AXIS SWITCHING IN AN ELECTRONIC BAND

Conventions

A double prime marks the lower electronic state and a single prime the upper one. Both are singlets with planar equilibrium geometries. The nuclei, of masses mₙ, stay in one plane, as the three nuclei of a triatomic molecule do in any configuration. Molecular axes are right-handed, with the origin at the centre of mass and y perpendicular to the plane. A positive rotation about y turns z towards x.

The equilibrium positions rₙ″ and rₙ′ are each given by their components in the principal axes of their own geometry, with z, x, y along the inertial axes a, b, c and I_a < I_b < I_c. The senses of the axes in the plane are chosen so that Σ mₙ rₙ′·rₙ″ > 0. An asterisk denotes the complex conjugate. Angular momenta are in units of ħ, with Condon–Shortley phases.

Problem 1. The angle between the two Eckart frames

In the Eckart frame of a state with equilibrium positions rₙ, the instantaneous positions ρₙ obey Σ mₙ rₙ × ρₙ = 0 and Σ mₙ rₙ·ρₙ > 0. One nuclear configuration therefore has a lower and an upper Eckart frame. Find the rotation θ about y that carries the lower frame into the upper one, and evaluate it at the lower equilibrium geometry.

Solution. Represent a vector in the plane by the complex number z + ix, writing ζₙ for rₙ and wₙ for ρₙ. Then

ζₙ* wₙ = rₙ·ρₙ + i (rₙ × ρₙ)_y,

so the Eckart conditions say that Σ mₙ ζₙ* wₙ is real and positive. Turning the axes by θ changes the coordinates of a fixed point to wₙ′ = exp(−iθ) wₙ″. The upper condition requires exp(−iθ) Σ mₙ ζₙ′* wₙ″ to be real and positive, which gives

θ = arg Σ mₙ ζₙ′* wₙ″.   (1)

At the lower equilibrium geometry wₙ″ = ζₙ″. With F = Σ mₙ ζₙ′* ζₙ″ the result is θ = arg F, or

tan θ = Σ mₙ (rₙ′ × rₙ″)_y / Σ mₙ rₙ′·rₙ″.   (2)

This is the Hougen–Watson axis-switching angle. By the choice of senses, |θ| < π/2.

Problem 2. Two properties of the angle

(a) Show that the angle keeps the value (2) along the straight path from the lower to the upper equilibrium geometry. (b) Show that it vanishes if both geometries have the mirror plane x = 0, and the reflection interchanges the same pairs of identical nuclei in both.

Solution. (a) With θ from (2) and 0 ≤ λ ≤ 1, the path is

wₙ″ = (1 − λ) ζₙ″ + λ exp(iθ) ζₙ′.

For a planar body Σ mₙ |ζₙ|² = I_c, and F = |F| exp(iθ). The two Eckart sums become

Σ mₙ ζₙ″* wₙ″ = (1 − λ) I_c″ + λ|F|,
Σ mₙ ζₙ′* wₙ′ = (1 − λ)|F| + λ I_c′.

Both are real and positive for every λ on the path, so one angle serves the whole path, including both ends.

(b) The reflection replaces each ζₙ by ζₙ*, and hence F by F*. It also merely reorders the terms of the sum, so F = F*. Since the real part of F is positive, θ = 0.

From here on we take as a premise that the angle (1) may be replaced by the constant (2) throughout the vibrational motion.

Problem 3. Rotational functions of the upper state in the lower frame

Let Ω be the rotation that carries the laboratory axes into the molecular axes. The symmetric-top functions are

|J K M⟩ = √[(2J + 1)/(8π²)] D^J(M, K; Ω)*,

where D^J is the Wigner matrix and K is the signed projection of J on z. Expand the functions of the upper frame in those of the lower frame, and find the coefficients to first order in θ.

Solution. The rotation Ω′ is Ω″ followed by a turn θ about the molecular y axis. The Wigner matrices represent the rotation group, so D^J(Ω′) = D^J(Ω″) d^J(θ). Here d^J(θ) = exp(−iθ j_y), and j_y is the standard angular momentum matrix for the quantum number J. The elements d^J(L, K) are real, and therefore

|J K′ M⟩′ = Σ_L d^J(L, K′) |J L M⟩″.   (3)

The change of frame conserves J and M and mixes the projections on z.

Now −i j_y = −(j₊ − j₋)/2, and j₊ takes K to K + 1 with the factor

f_J(K) = √[J(J + 1) − K(K + 1)].

The eigenvalues of j_y lie between −J and J, so the exponential may be cut off after its linear term when |θ|J ≪ 1. To that order d^J(K, K) = 1 and

d^J(K + 1, K) = −(θ/2) f_J(K),
d^J(K − 1, K) = +(θ/2) f_J(K − 1).   (4)

Problem 4. Line strengths of a perpendicular band

Let the lower electronic state be symmetric (A′) and the upper one antisymmetric (A″) under reflection in the molecular plane. Take each wavefunction as a product of an electronic, a vibrational and a symmetric-top factor in its own Eckart frame, and take the electronic transition moment μ as constant. Define the line strength S as the squared dipole matrix element, summed over M′, M″ and the three laboratory components, and divided by the squared product of |μ| and the vibrational overlap. Find S and its sum rules. From now on write J, K for J″, K″, and ΔK = K′ − K.

Solution. The dipole components in the plane are even under the reflection and cannot connect A′ with A″. The moment therefore lies along y, which the two frames share. Its spherical components are μ₀ = 0 and μ_q = −iμ/√2 for both q = +1 and q = −1. The laboratory components are Σ_q D¹(σ, q; Ω″)* μ_q, with σ = 0, ±1.

Between functions of the lower frame, the integral over three Wigner functions gives

⟨J′ L M′| D¹(σ, q)* |J K M″⟩ = √[(2J + 1)/(2J′ + 1)] ⟨J M″, 1 σ|J′ M′⟩ ⟨J K, 1 q|J′ L⟩.

The squares of the first Clebsch–Gordan coefficient sum to 2J′ + 1 over M′, M″ and σ. Apart from the common phase −i, the amplitudes for reaching L = K ± 1 are thus τ± = √[(2J + 1)/2] ⟨J K, 1 ±1|J′ K±1⟩. Explicitly, with J ≥ 1 in the Q and P branches,

R (J′ = J + 1):  τ± = √[(J ± K + 1)(J ± K + 2)/(4(J + 1))],
Q (J′ = J):  τ± = ∓√[(2J + 1)(J ∓ K)(J ± K + 1)/(4J(J + 1))],
P (J′ = J − 1):  τ± = √[(J ∓ K)(J ∓ K − 1)/(4J)].   (5)

Inserting (3) for the upper state gives S = T², with

T(K′, K) = d^J′(K + 1, K′) τ₊ + d^J′(K − 1, K′) τ₋.   (6)

For θ = 0 the matrix d is the unit matrix, and (6) yields the perpendicular rule ΔK = ±1.

Because d is orthogonal, the sum of S over K′ equals τ₊² + τ₋² for any θ. Adding the three branches of (5) gives 2J + 1. Axis switching thus redistributes strength among the subbands and conserves the total of each branch from a given lower state. In a symmetric top the states ±K are degenerate, so the strength of a line between two levels is the sum of S over the signs of K and K′.

Problem 5. The new subbands

For |θ|J′ ≪ 1, find the amplitudes with ΔK = ±2 and ΔK = 0, and compare their strengths with those of the lines with ΔK = ±1.

Solution. Each power of j_y changes K by one unit. The amplitudes with odd ΔK therefore contain even powers of θ, and those with even ΔK contain odd powers. To first order the lines with ΔK = ±1 keep their amplitudes τ±.

For K′ = K ± 2, one term of (6) contributes in first order:

T(K ± 2, K) = ±(θ/2) √[J′(J′ + 1) − (K ± 1)(K ± 2)] τ±.

Within one branch and for the same lower state,

S(ΔK = ±2)/S(ΔK = ±1) = (θ²/4) [J′(J′ + 1) − (K ± 1)(K ± 2)].   (7)

For J much larger than both |K| and 1, this ratio approaches θ²J(J + 1)/4.

For K′ = K both terms contribute, and they interfere:

T(K, K) = (θ/2) [−f_J′(K) τ₊ + f_J′(K − 1) τ₋].

In the Q branch τ₊ and τ₋ have opposite signs, so the terms add, with f_J(K)² + f_J(K − 1)² = 2[J(J + 1) − K²]. In the R branch a common root multiplies −(J + K + 2) + (J − K + 2). In the P branch a common root multiplies −(J − K − 1) + (J + K − 1). In both sums J cancels. Hence

R:  T(K, K) = −(θ/2) K √[((J + 1)² − K²)/(J + 1)],
Q:  T(K, K) = (θ/2) [J(J + 1) − K²] √[(2J + 1)/(J(J + 1))],
P:  T(K, K) = (θ/2) K √[(J² − K²)/J].   (8)

In the same limit of large J, a Q line with ΔK = 0 has θ²J(J + 1) times the strength of one Q component with ΔK = +1 or −1. This is four times the ratio (7), because two equal amplitudes add. For the P and R lines the corresponding ratio tends to θ²K², which does not grow with J.

Problem 6. Lines from K = 0

(a) Find the strengths of the subband K′ = 0 ← K = 0 without expanding in θ. (b) Find the fractions η₀ and η₂ of the Q-branch strength from K = 0 that go to K′ = 0 and to |K′| = 2. (c) Compare this subband with the one that a moment along z would give at θ = 0.

Solution. (a) In terms of the Legendre polynomial P_J,

d^J(±1, 0) = ±[dP_J(cos θ)/dθ]/√[J(J + 1)].

In the P and R branches τ₊ = τ₋ at K = 0, so the two terms of (6) cancel for any θ. In the Q branch τ± = ∓√(2J + 1)/2, and

S = (2J + 1) [dP_J(cos θ)/dθ]²/[J(J + 1)].   (9)

(b) The total Q-branch strength from K = 0 is τ₊² + τ₋² = (2J + 1)/2. Dividing (9) by it gives

η₀ = 2 [dP_J(cos θ)/dθ]²/[J(J + 1)].   (10)

For small angles 1 − P_J(cos θ) ≈ θ²J(J + 1)/4. This expansion in (10), and (7) applied to both signs of K′, give the leading terms

η₀ ≈ θ²J(J + 1)/2,   η₂ ≈ θ²[J(J + 1) − 2]/4.   (11)

(c) A moment along z has the single component q = 0, so S = (2J + 1)⟨J 0, 1 0|J′ 0⟩². This equals J + 1 in the R branch, 0 in the Q branch and J in the P branch. The parallel subband has P and R branches and no Q branch, whereas the switched subband has a Q branch and no P or R branch. The branch structure distinguishes the two causes.

Problem 7. Asymmetric tops

Let each state be a rigid rotor with H = A J_z² + B J_x² + C J_y², where A = ħ/(4πc I_a) is in wavenumber units and B and C follow likewise from I_b and I_c. Generalise (6), and decide whether asymmetry can produce subbands with even ΔK when θ = 0.

Solution. With B̄ = (B + C)/2, the nonzero matrix elements are

⟨K|H|K⟩ = B̄ J(J + 1) + (A − B̄)K²,
⟨K + 2|H|K⟩ = ⟨K|H|K + 2⟩ = (B − C) f_J(K) f_J(K + 1)/4.   (12)

Let v″(K) and v′(K′) be the real normalised eigenvectors of the two levels. The amplitude is linear in each of them, so

S = [Σ v′(K′) T(K′, K) v″(K)]²,   (13)

with the sum over K and K′. The matrix (12) does not connect even with odd K, so each eigenvector can be taken to have K of one parity. At θ = 0, T connects even K with odd K′ and odd K with even K′. Then (13) vanishes between two levels of the same parity of K. Asymmetry by itself cannot produce the subbands with even ΔK in this band.

Problem 8. The angle for a bent molecule HSiX

The bond lengths r_H (Si–H) and r_X (Si–X) are the same in both states, and the bond angle changes from γ″ to γ′. Express θ and the moments of inertia through these quantities and the masses. Simplify θ for a light H atom.

Solution. Use auxiliary axes with Si at 0, X at r_X on the z axis and H at r_H exp(iγ). Let m be the total mass, and let uₙ be these positions minus that of the centre of mass, [m_H r_H exp(iγ) + m_X r_X]/m. Define

g₁ = m_H (m − m_H) r_H²/m,
g₂ = m_X (m − m_X) r_X²/m,
g₃ = m_H m_X r_H r_X/m.

Multiplying out the sums gives

G = Σ mₙ uₙ² = g₂ + g₁ exp(2iγ) − 2g₃ exp(iγ),
I_c = Σ mₙ |uₙ|² = g₁ + g₂ − 2g₃ cos γ,
F₀ = Σ mₙ uₙ′* uₙ″ = g₂ + g₁ exp[i(γ″ − γ′)] − g₃ [exp(−iγ′) + exp(iγ″)].

The real part of G is Σ mₙ (zₙ² − xₙ²), and its imaginary part is 2 Σ mₙ zₙxₙ. Turning the axes by φ multiplies G by exp(−2iφ). The new axes are principal axes, with z along a, when this product is real and positive. Hence

φ = ½ arg G,   I_a = (I_c − |G|)/2,   I_b = (I_c + |G|)/2.   (14)

Since ζₙ = uₙ exp(−iφ), we have F = F₀ exp[i(φ′ − φ″)]. With χ = arg F₀,

θ = χ + φ′ − φ″.   (15)

For a light H atom, g₁ ≪ g₂ and g₃ ≪ g₂. To first order in the two ratios,

χ ≈ [−g₁ sin(γ′ − γ″) + g₃ (sin γ′ − sin γ″)]/g₂,
φ ≈ (g₁ sin 2γ − 2g₃ sin γ)/(2g₂).

The terms in g₃ cancel in (15). Using sin 2γ′ − sin 2γ″ = 2 cos(γ′ + γ″) sin(γ′ − γ″), we obtain

θ ≈ −(2g₁/g₂) sin(γ′ − γ″) sin²[(γ′ + γ″)/2].   (16)

Problem 9. Models of the Ã–X̃ bands of HSiCl and HSiBr

Assume a ¹A′ lower state and a ¹A″ upper state. Assume bond lengths of 1.5 Å for Si–H, 2.1 Å for Si–Cl and 2.2 Å for Si–Br in both states, and a bond angle that opens from 95° to 115° in both molecules. These are model parameters, and the results are those of the models. The masses of H, Si, Cl and Br are 1.008, 27.977, 34.969 and 78.918 amu.

(a) Find θ and the rotational constants. (b) In the symmetric-top limit, find the positions and strengths of the switched Q lines from K = 0. (c) For the HSiCl model at J = 10, find how asymmetry changes the Q line with K′ = K = 0.

Solution. (a) Equations (14) and (15) give the following values.

Quantity          HSiCl model      HSiBr model
g₁ (amu Å²)       2.23      2.25
g₂ (amu Å²)       69.89      102.6
g₃ (amu Å²)       1.74      2.43
χ (degrees)       -0.723      -0.534
φ″ (degrees)      -1.619      -1.487
φ′ (degrees)      -1.987      -1.700
θ (degrees)       -1.091      -0.747
A″ (cm⁻¹)         7.80      7.80
B″ (cm⁻¹)         0.2399      0.1635
C″ (cm⁻¹)         0.2328      0.1601
A′ (cm⁻¹)         9.64      9.61
B′ (cm⁻¹)         0.2346      0.1603
C′ (cm⁻¹)         0.2291      0.1577

The angle is negative, so the upper z axis is turned from the lower one towards −x. The first-order formula (16) gives −1.17° for the chloride and −0.801° for the bromide. It shows why the bromide has the smaller |θ|: its g₂ is larger, while g₁ differs by less than one per cent.

(b) Dropping the off-diagonal elements of (12) puts the Q lines from K = 0 at

ν = ν₀ + (B̄′ − B̄″) J(J + 1) + (A′ − B̄′) K′²,

where ν₀ is the band origin. The line to K′ = 0 lies A′ − B̄′ below the line to |K′| = 1 of the same J, and the line to |K′| = 2 lies 3(A′ − B̄′) above it. These distances are 9.40 and 28.2 cm⁻¹ for the chloride, and 9.45 and 28.3 cm⁻¹ for the bromide.

With θ in radians, the fractions of the Q-branch strength, in per cent, are:

Model     J     η₀ from (10)     η₀ from (11)     η₂ from (11)
HSiCl     5     0.542     0.544     0.254
HSiCl     10    1.97     1.99     0.978
HSiCl     20    7.32     7.61     3.79
HSiBr     5     0.254     0.255     0.119
HSiBr     10    0.929     0.934     0.458
HSiBr     20    3.50     3.57     1.77

For the chloride at J = 20, |θ|J is 0.38, and the leading term (11) exceeds the full η₀ by the factor 1.04.

The full η₀ falls ever further below its leading term as J grows, and the gap opens sooner for the chloride, whose |θ| is larger. The curves show η₀ from (10) and (11) in the symmetric-top limit, drawn continuously through the integer values of J, with θ fixed at -1.091° for HSiCl and -0.747° for HSiBr. At J = 60 the leading term is too large by the factor 1.41 for the chloride and 1.17 for the bromide.

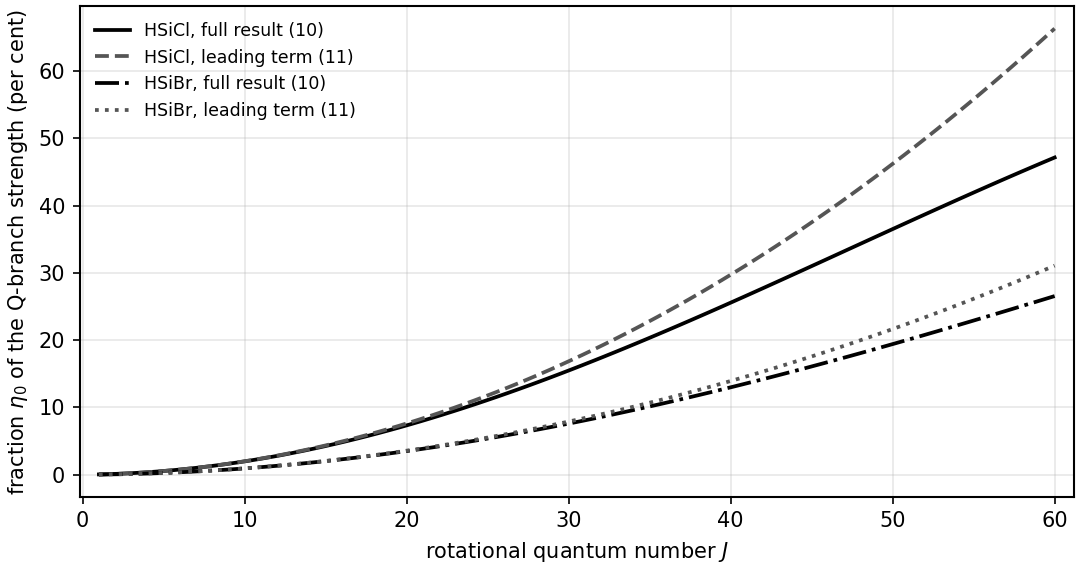

(c) Diagonalise (12) at J = 10 for each electronic state and take the lowest level, whose eigenvector is dominated by K = 0. Equation (13) gives S = 0.2115, against S = 0.2072 from (9). Asymmetry raises the strength of this line by 2.1 per cent. By Problem 7, the line vanishes in both treatments if θ is set to zero.

In both models the opening of the bond angle thus adds subbands with ΔK = 0 and ±2 to the perpendicular band. Their scale of relative strength, θ²J(J + 1)/4, is 0.0380 for HSiCl and 0.0178 for HSiBr at J = 20. To leading order in θ and in the symmetric-top limit, each switched line has 2.13 times as large a strength S in the chloride model as in the bromide model.